\section*{Bubbler output: sensitivity to bath temperature and pressure}

A carrier gas at fixed molar flow $n_c$ passes over solid trimethylindium and leaves saturated at total absolute pressure $P$. The precursor leaves at molar flow $n$. The gas is ideal, and the vapour pressure $p_v<P$ depends on temperature alone.

The bath stands at $t=17\,^\circ\mathrm{C}$ with a ripple of amplitude $\delta T=0.05$~K about this mean. The source is treated as a model with an assumed constant sublimation enthalpy $H=60000$~J/mol, an assumed vapour pressure $p_v=200$~Pa at the mean bath temperature and an assumed total pressure $P=30000$~Pa.

\subsection*{Wrong attempt: do not use}

The output sensitivity is taken as
\begin{equation}
\frac{d\ln n}{dT}=\frac{P}{P-p_v}\,\frac{H}{RT^2},
\label{eq:sens}
\end{equation}
and the bath reading is inserted for $T$:
\begin{equation}
\frac{d\ln n}{dT}=\frac{P}{P-p_v}\,\frac{H}{R\,(17\ \mathrm{K})^2}
=25.1\ \mathrm{K^{-1}}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The ripple amplitude would then change $\ln n$ by $1.26$ (wrong).

\subsection*{Symptom}

With the Celsius reading in the denominator, the sensitivity diverges at a bath temperature of $0\,^\circ\mathrm{C}$. The vapour pressure law has no singularity there: for constant $H$ it depends smoothly on absolute temperature at every $T>0$.

\subsection*{Faulty line}

The fault is in \eqref{eq:wrong}; equation \eqref{eq:sens} is sound. Absolute and Celsius temperatures are related by $T=t+273.15$~K, with $t$ counted in kelvin from the Celsius zero. Hence $dT=dt$, and the ripple may be read on either scale. But $T^2\neq t^2$, so the denominator needs the absolute temperature.

\subsection*{Mended derivation}

In the saturated outlet gas the mole ratio equals the ratio of partial pressures:
\begin{equation}
\frac{n}{n_c}=\frac{p_v}{P-p_v}.
\label{eq:balance}
\end{equation}
Taking the logarithm and differentiating at fixed $n_c$ and $P$ gives
\begin{equation}
\frac{d\ln n}{dT}=\left(\frac{1}{p_v}+\frac{1}{P-p_v}\right)\frac{dp_v}{dT}
=\frac{P}{P-p_v}\,\frac{d\ln p_v}{dT}.
\end{equation}
For an ideal vapour, with the molar volume of the solid neglected beside that of the vapour, the Clausius--Clapeyron equation reads
\begin{equation}
\frac{d\ln p_v}{dT}=\frac{H}{RT^2},
\end{equation}
which yields \eqref{eq:sens} with $T$ absolute. Here $T=290.15$~K, so
\begin{equation}
\frac{d\ln n}{dT}=0.0863\ \mathrm{K^{-1}},\qquad
\delta\ln n=\frac{d\ln n}{dT}\,\delta T=0.00431.
\end{equation}
As a check, \eqref{eq:balance} can be evaluated at both ends of the ripple with the integrated vapour pressure law
\begin{equation}
p_v(T')=p_v(T)\exp\!\left[-\frac{H}{R}\left(\frac{1}{T'}-\frac{1}{T}\right)\right].
\end{equation}
Half the difference in $\ln n$ is $0.00431$, in agreement.

Differentiating \eqref{eq:balance} at fixed $n_c$ and $T$ gives the pressure sensitivity:
\begin{equation}
\frac{d\ln n}{d\ln P}=-\frac{P}{P-p_v}=-1.0067.
\end{equation}
The factor $P/(P-p_v)$ exceeds 1. If $P$ is lowered towards $p_v$ at fixed $T$, it grows without bound and amplifies bath and pressure errors alike.

\subsection*{Size of the error}

The pressure factor, $H$ and $R$ cancel from the ratio of the wrong sensitivity to the right one:
\begin{equation}
\frac{(d\ln n/dT)_{\text{wrong}}}{(d\ln n/dT)_{\text{right}}}
=\left(\frac{T}{t}\right)^2=291.
\end{equation}
In this model the correct ripple in output is $0.431\,\%$ in amplitude to first order. The slip overstates $\delta\ln n$ by $1.25$.

The wrong sensitivity climbs steeply as the bath temperature $t$ falls towards $0\,^\circ\mathrm{C}$, while the right one changes only slightly over the whole range. Both are plotted on a logarithmic scale against $t$ at fixed $P=30000$~Pa and $H=60000$~J/mol, with $p_v$ following the integrated vapour pressure law from $200$~Pa at $17\,^\circ\mathrm{C}$.

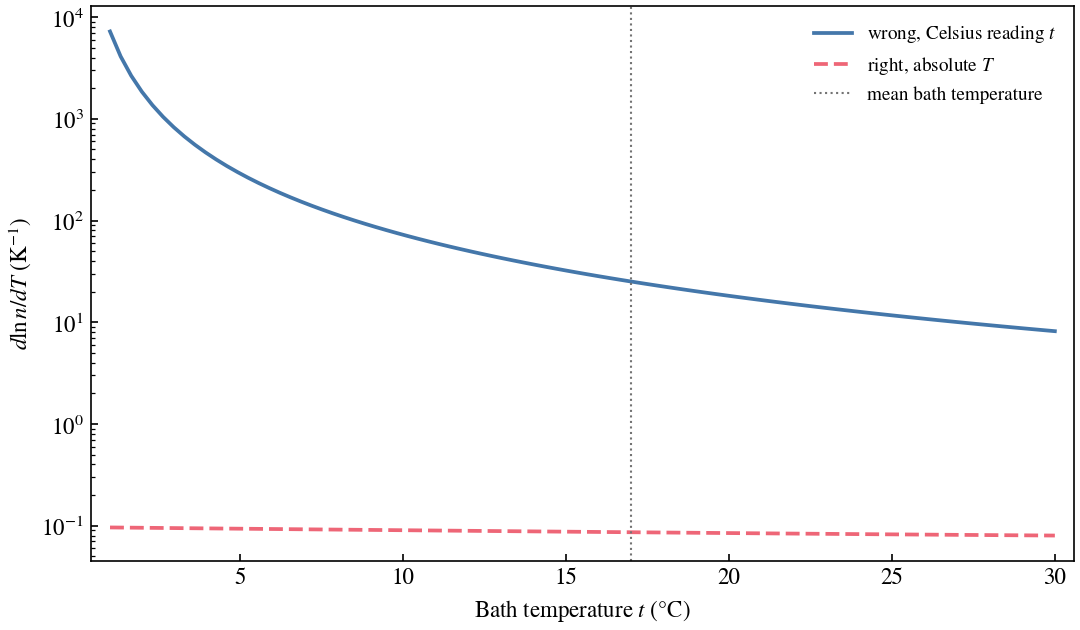

